\section{Gap around a particle under a clamped wafer: limits and scaling}

\subsection{Premises and the reference solution}

A wafer of thickness $h$ is pressed onto a flat, rigid chuck by a uniform net load per area $P$, which includes its own weight. A rigid particle of height $H$ lifts it. The height $w(r)$ of the lower wafer face above the chuck is counted upwards. The premises are a thin Kirchhoff plate of bending rigidity $B$, small slopes, a circular profile, and contact that pushes but does not pull. The particle is first taken as a point, the wafer as unbounded and the in-plane tension as zero. An upward point force $F$ from the particle then gives
\begin{equation}
B\nabla^4 w=-P+F\,\delta^{2}(\mathbf r),\qquad 0\le r<a ,
\label{eq:plate}
\end{equation}
where $a$ is the radius of the gap. For $r>a$ the wafer lies flat. Height and slope are continuous at $a$. A force that only pushes cannot supply a concentrated moment, so the curvature is continuous as well:
\begin{equation}
w(a)=w'(a)=w''(a)=0,\qquad w(0)=H .
\label{eq:contact}
\end{equation}

With $s=r/a$ and $p=Pa^4/(64B)$, the solution of \eqref{eq:plate} with finite height and zero slope at the centre is
\begin{equation}
w=H-p s^4+c s^2+d s^2\ln s .
\end{equation}
The three edge conditions read $H-p+c=0$, $-4p+2c+d=0$ and $-12p+2c+3d=0$. The last two give $d=4p$ and $c=0$, and the first then gives $p=H$. Hence
\begin{equation}
a_0=\left(\frac{64BH}{P}\right)^{1/4},\qquad
\frac{w}{H}=f(s)=1-s^4+4s^2\ln s ,
\label{eq:main}
\end{equation}
where $a_0$ denotes the gap radius under these reference premises. With $u=s^2$ the profile is $1-u^2+2u\ln u$. Its derivative $2(1-u+\ln u)$ is nowhere positive, because $\ln u\le u-1$. The profile therefore falls steadily to zero at $u=1$, and the wafer stays above the chuck inside the gap.

The coefficient of $r^2\ln r$ in $w$ equals $F/(8\pi B)$, so
\begin{equation}
F=\frac{32\pi BH}{a_0^2}=\frac{\pi a_0^2P}{2}.
\end{equation}
The particle carries half of the load on the gap. Force balance assigns the other half to the contact line at $r=a_0$.

The two ends of the profile have the expansions
\begin{equation}
\frac wH=1-4s^2\ln\frac1s-s^4,\qquad
\frac wH=\frac83(1-s)^3-\frac43(1-s)^4+\dots
\label{eq:ends}
\end{equation}
The first is an identity suited to small $s$. The second holds for $s\to1$ and shows a cubic approach to the chuck.

\subsection{Dimensional analysis}

Equation \eqref{eq:plate} is linear. Multiplying $w$, $H$, $P$ and $F$ by one factor leaves $a$ unchanged, so $H$ and $P$ enter the radius through $H/P$. Dividing \eqref{eq:plate} by $B$ shows that $B$ enters through $P/B$. The combination $BH/P$ has the dimension of a length to the fourth power, which fixes $a_0^4\propto BH/P$. The contact conditions supply the factor 64.

Since $B\propto h^3$ at fixed elastic constants,
\begin{equation}
a_0\propto H^{1/4}P^{-1/4}h^{3/4}.
\end{equation}
Sixteen times the pressure halves the gap radius, and sixteen times the particle height doubles it.

Each further length adds one ratio. A particle with a flat top of radius $b$ brings $b/a_0$. Stretching of the wafer brings $H/h$. A wafer of radius $R$ brings $R/a_0$. Poisson's ratio $\nu$ enters through stretching and through the free wafer edge. These ratios are treated one at a time below.

\subsection{Width of the particle}

\paragraph{Narrow flake.} Let the particle be a flake with a flat top of radius $b$, and let $\beta=b/a$. Suppose that the wafer touches the rim of the flake alone. The inner solution is $A_0+A_1s^2-ps^4$. Outside the rim, the ring force adds
\begin{equation}
d\left[(s^2+\beta^2)\ln\frac{s}{\beta}-s^2+\beta^2\right],
\end{equation}
which vanishes at $s=\beta$ together with its first two derivatives. The three conditions at $s=1$ give
\begin{equation}
d=\frac{4p}{1-\beta^2},\quad
A_1=4p-\frac{4p\ln(1/\beta)}{1-\beta^2},\quad
A_0=p-\frac{4p\beta^2\ln(1/\beta)}{1-\beta^2}.
\end{equation}
Setting the height at the rim equal to $H$ yields
\begin{equation}
\frac{64BH}{Pa^4}=\varphi(\beta)=1+4\beta^2-\beta^4-\frac{8\beta^2\ln(1/\beta)}{1-\beta^2}.
\label{eq:phi}
\end{equation}
For $\beta_0=b/a_0\to0$ the leading correction is therefore
\begin{equation}
a=a_0\left[1+2\beta_0^2\ln\frac1{\beta_0}-\beta_0^2+\dots\right].
\label{eq:narrow}
\end{equation}

\paragraph{Crossover.} Above the flake,
\begin{equation}
w-H=(\beta^2-s^2)\left[p(s^2+\beta^2)-A_1\right].
\end{equation}
This is nowhere negative as long as $A_1\le p\beta^2$. The wafer first touches the centre of the flake when
\begin{equation}
\ln\frac1\beta=(1-\beta^2)\left(1-\frac{\beta^2}{4}\right),\qquad 0<\beta<1 .
\label{eq:touch}
\end{equation}
The root is $\beta_*=$ 0.489. By \eqref{eq:phi} the corresponding ratio to the reference radius is $g_*=b/a_0=\beta_*\varphi(\beta_*)^{-1/4}=$ 0.868.

\paragraph{Wide flake.} For $b\gg a_0$ the gap is a strip of width $L=a-b$ outside the rim. Inside the rim the wafer arches over a strip of width $m$ and then lies on the flake. Let $v=24Bw/P$. To first order in $1/b$ the plate equation away from the rim is $v''''+(2/b)v'''=-24$. With $y$ the distance from the respective contact line, the solutions with a triple zero there are
\begin{align}
v-v_H&=g_1y^3-y^4-\frac1b\left(\frac{g_1y^4}{2}-\frac{2y^5}{5}\right)&&\text{(inner strip)},\\
v&=g_2y^3-y^4+\frac1b\left(\frac{g_2y^4}{2}-\frac{2y^5}{5}\right)&&\text{(outer strip)},
\end{align}
where $v_H=24BH/P$. The inner height condition at $y=m$ gives $g_1=m+m^2/(10b)$. Let $t=m/L$ and $\lambda=L/b$. Continuity of curvature at the rim gives
\begin{equation}
\frac{g_2}{L}=2-t^2+\lambda\left(-\frac23+t^2+\frac{13t^3}{30}\right),
\end{equation}
and continuity of slope then requires
\begin{equation}
2-3t^2-t^3+\lambda\left(t^2+\frac{13t^3}{10}+\frac{3t^4}{10}\right)=0 .
\end{equation}
At $\lambda=0$ the cubic factors as $-(t+1)(t^2+2t-2)$, with positive root $t=\sqrt3-1$. The first-order shift of $t$ is $\lambda(5\sqrt3-3)/30$. Inserting both in the outer height at $y=L$ gives
\begin{equation}
\frac{24BH}{PL^4}=2\sqrt3-3+\frac{32\sqrt3-54}{15}\,\lambda+\dots
\label{eq:strip}
\end{equation}
and hence
\begin{equation}
L=L_0\left[1-\frac{5-2\sqrt3}{30}\frac{L_0}{b}+\dots\right],\qquad
L_0=\left[\frac{8(3+2\sqrt3)BH}{P}\right]^{1/4}.
\label{eq:wide}
\end{equation}
The strip width keeps the exponents of $a_0$ in $B$, $H$ and $P$. The outer gap radius becomes $b+L$.

\subsection{Height of the particle: stretching}

\paragraph{A load identity.} Let $q(r)$ be any circular downward load on the gap. Multiply $B\nabla^4w=-q+F\delta^{2}(\mathbf r)$ by $G=r^2\ln(r/a)/(8\pi B)$, for which $B\nabla^4G=\delta^{2}(\mathbf r)$, and integrate over the gap. The boundary terms vanish by \eqref{eq:contact} and $G(a)=0$. The particle force drops out because $G(0)=0$. What remains is
\begin{equation}
H=\frac1{4B}\int_0^a q(r)\,r^3\ln\frac ar\,dr .
\label{eq:identity}
\end{equation}
A uniform load returns $H=Pa^4/(64B)$.

\paragraph{Small $H/h$.} Return to the point particle and assume that the clamp blocks in-plane motion for $r\ge a$. Let $Y$ be the in-plane Young's modulus, so that $Yh^3=12(1-\nu^2)B$, and let $N$ be the radial tension per length. In-plane equilibrium and compatibility give
\begin{equation}
(r^3N')'=-\frac{Yh}{2}\,r\,w'^2,\qquad (1-\nu)N(a)=-aN'(a).
\label{eq:tension}
\end{equation}
To lowest order $w=Hf$. Write $N=Yh(H/a)^2n(s)$ and
\begin{equation}
M(s)=\int_0^s x f'(x)^2dx=s^4(16\ell^2+8\ell+2)-\frac{32s^6}{9}(1+3\ell)+2s^8,
\end{equation}
with $\ell=\ln s$. Then $n'=-M/(2s^3)$. Since $M(1)=4/9$, the edge value is $n(1)=2/[9(1-\nu)]$.

The tension changes the downward load to $q=P-(rNw')'/r$. Integration by parts in \eqref{eq:identity} gives
\begin{equation}
H=\frac{Pa^4}{64B}+\frac{YhH^3}{4B}J,\qquad
J=-\int_0^1 n f' s^2(1+2\ell)\,ds .
\end{equation}
Define $\Phi(s)=-\int_0^s f'(x)x^2(1+2\ln x)\,dx$, which equals
\begin{equation}
\Phi=-s^4\left(4\ell^2+2\ell+\frac12\right)+\frac{4s^6}{9}(1+3\ell),\qquad \Phi(1)=-\frac1{18}.
\end{equation}
A second integration by parts yields
\begin{equation}
J=-j_0-\frac{1}{81(1-\nu)},\qquad j_0=-\int_0^1\frac{M\Phi}{2s^3}\,ds ,
\end{equation}
with $j_0=$ 0.04891. The leading correction is thus
\begin{equation}
a^4=a_0^4\left[1+\kappa\frac{H^2}{h^2}+\dots\right],\qquad
\kappa=3(1-\nu^2)\left[j_0+\frac1{81(1-\nu)}\right].
\label{eq:stretch}
\end{equation}
It is positive for $0\le\nu<1$, so stretching widens the gap. The crossover height is defined by a correction term equal to one: $H_\times=h/\sqrt\kappa$.

\paragraph{Large $H/h$.} With bending dropped, vertical balance reads $(rNw')'=Pr$ away from the particle. Scale $w$ by $H$, $r$ by $a$ and $N$ by $Yh(H/a)^2$. The load is then represented by $Pa^4/(YhH^3)$. The conditions $w(0)=H$ and $w(a)=w'(a)=0$ fix this number as a function of $\nu$, so
\begin{equation}
a^4=C(\nu)\frac{YhH^3}{P}.
\end{equation}
The exponent of $H$ in $a$ rises from $1/4$ to $3/4$, and that of $h$ falls from $3/4$ to $1/4$. The exponent of $P$ stays at $-1/4$.

\subsection{Low load: the wafer edge}

Let a point particle sit under the centre of a wafer of radius $R$, with stretching again left out. Equation \eqref{eq:main} applies while $a_0\le R$. The gap reaches the edge at
\begin{equation}
P_R=\frac{64BH}{R^4}.
\end{equation}
Below $P_R$ the wafer rests on the particle and on its own rim. With $s=r/R$ and $p_R=PR^4/(64B)$, the conditions are $w(R)=0$ and zero radial moment, $w''+\nu w'/R=0$. They give the force on the particle as
\begin{equation}
\frac{F}{\pi R^2P}=\frac12+\frac{1+\nu}{4(3+\nu)}\left(\frac{H}{p_R}-1\right).
\label{eq:edge}
\end{equation}
This joins the previous regime at $H=p_R$, and its second term is the correction beyond the crossover. The gap radius remains $R$ until the particle carries the whole load. Setting the left side to one gives the load at which the rim lifts off,
\begin{equation}
P_L=\frac{1+\nu}{7+3\nu}\,P_R .
\end{equation}

\subsection{A thinned silicon wafer}

The setting is a (001) silicon wafer with $h=$ 200 $\mu$m and $R=$ 150 mm under a net load of 80 kPa. The particle height is 1 $\mu$m. The elastic constants are the compiled values of Oses 2018: $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa.

Zero stress normal to the plate gives the reduced stiffnesses $Q_{11}=C_{11}-C_{12}^2/C_{11}$ and $Q_{12}=C_{12}-C_{12}^2/C_{11}$. The restriction to circular profiles and radial in-plane displacements averages the elastic energy over direction. The averages of $\cos^4\theta+\sin^4\theta$ and $\sin^2\theta\cos^2\theta$ are $3/4$ and $1/8$, so
\begin{equation}
\bar Q=\frac{3Q_{11}+Q_{12}+2C_{44}}4,\qquad
\nu=\frac{Q_{11}+3Q_{12}-2C_{44}}{4\bar Q},\qquad
B=\frac{\bar Qh^3}{12}.
\end{equation}
The results are $\bar Q=$ 155 GPa, $\nu=$ 0.161 and $B=$ 0.104 N\,m.

For a point particle the gap radius is $a_0=$ 3.02 mm, which is more than ten times the wafer thickness. The particle carries 1.14 N. For a focus allowance of 0.1 $\mu$m, the profile \eqref{eq:main} exceeds the allowance out to $r=$ 1.93 mm.

Now let the particle be a flake with an assumed top radius $b=$ 0.3 mm. The rim-contact relation \eqref{eq:phi} gives $a=$ 3.130 mm, and the expansion \eqref{eq:narrow} gives 3.125 mm. The two agree within one percent. A flake of the same height but with $b\gg a_0$ would have a strip of width $L_0=$ 2.86 mm outside its rim. For the point particle, the relative change of $a$ from stretching is $\kappa H^2/(4h^2)=$ 1.16 × 10⁻⁶, with $\kappa=$ 0.186.

How far can the flake widen before the narrow-flake expansion fails? The plot shows the gap radius $a$ against $b$ for $h=$ 200 $\mu$m, $P=$ 80 kPa and $H=$ 1 $\mu$m, up to just below the contact with the flake top at $b=$ 2.62 mm. The expansion \eqref{eq:narrow} follows the rim-contact relation \eqref{eq:phi} only for small $b$ and then turns downwards, whereas the leading wide-flake form $b+L_0$ stays close to that relation over the whole range shown.

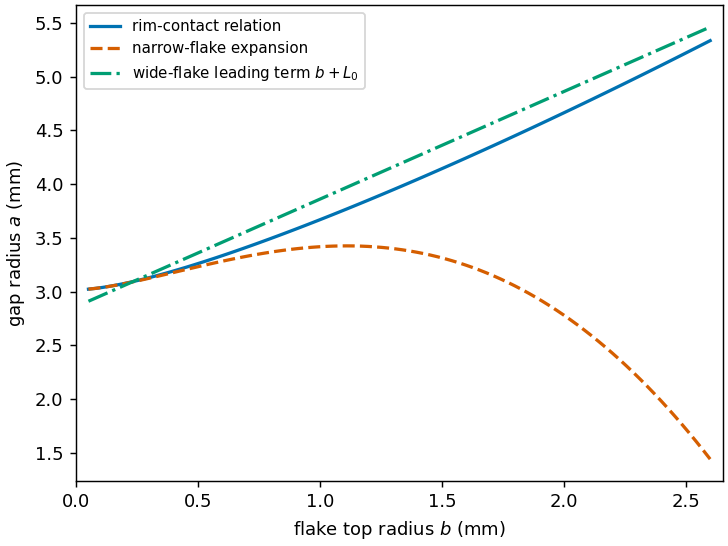

The crossovers follow from three conditions: $b=g_*a_0$ for contact with the flake top, $H=h/\sqrt\kappa$ for stretching, and $a_0=R$ for the wafer edge. In each line one quantity varies and the others keep the values above. The flake-top lines use the assumed $b$, and the other lines use a point particle.

\begin{center}
\begin{tabular}{lll}
\hline
Varied quantity & Regime entered & Crossover value\\
\hline
$b$ rising & flake top touched & 2.62 mm\\
$H$ rising & stretching & 464 $\mu$m\\
$H$ falling & flake top touched & 0.172 nm\\
$P$ rising & flake top touched & 464 MPa\\
$P$ falling & gap at wafer edge & 0.0131 Pa\\
$h$ rising & gap at wafer edge & 36.6 mm\\
$h$ falling & flake top touched & 11.1 $\mu$m\\
\hline
\end{tabular}
\end{center}

These are crossovers of the plate model. At the pressure in the fourth line the gap radius $b/\beta_*$ is 3.07 times the thickness, so the thin-plate premise is much weaker there than at the working load.

Two orderings follow from the same formulas. With rising $H$, stretching sets in before the linear formula would bring the gap to the wafer edge. With falling $h$, the wafer touches the flake top before $h$ reaches the stretching value $\sqrt\kappa H=$ 0.431 $\mu$m. With falling load, the rim lifts off at $P_L=$ 0.00203 Pa. At the working load, the point-particle radius follows $H^{1/4}P^{-1/4}h^{3/4}$, and the assumed flake adds the width correction \eqref{eq:narrow}.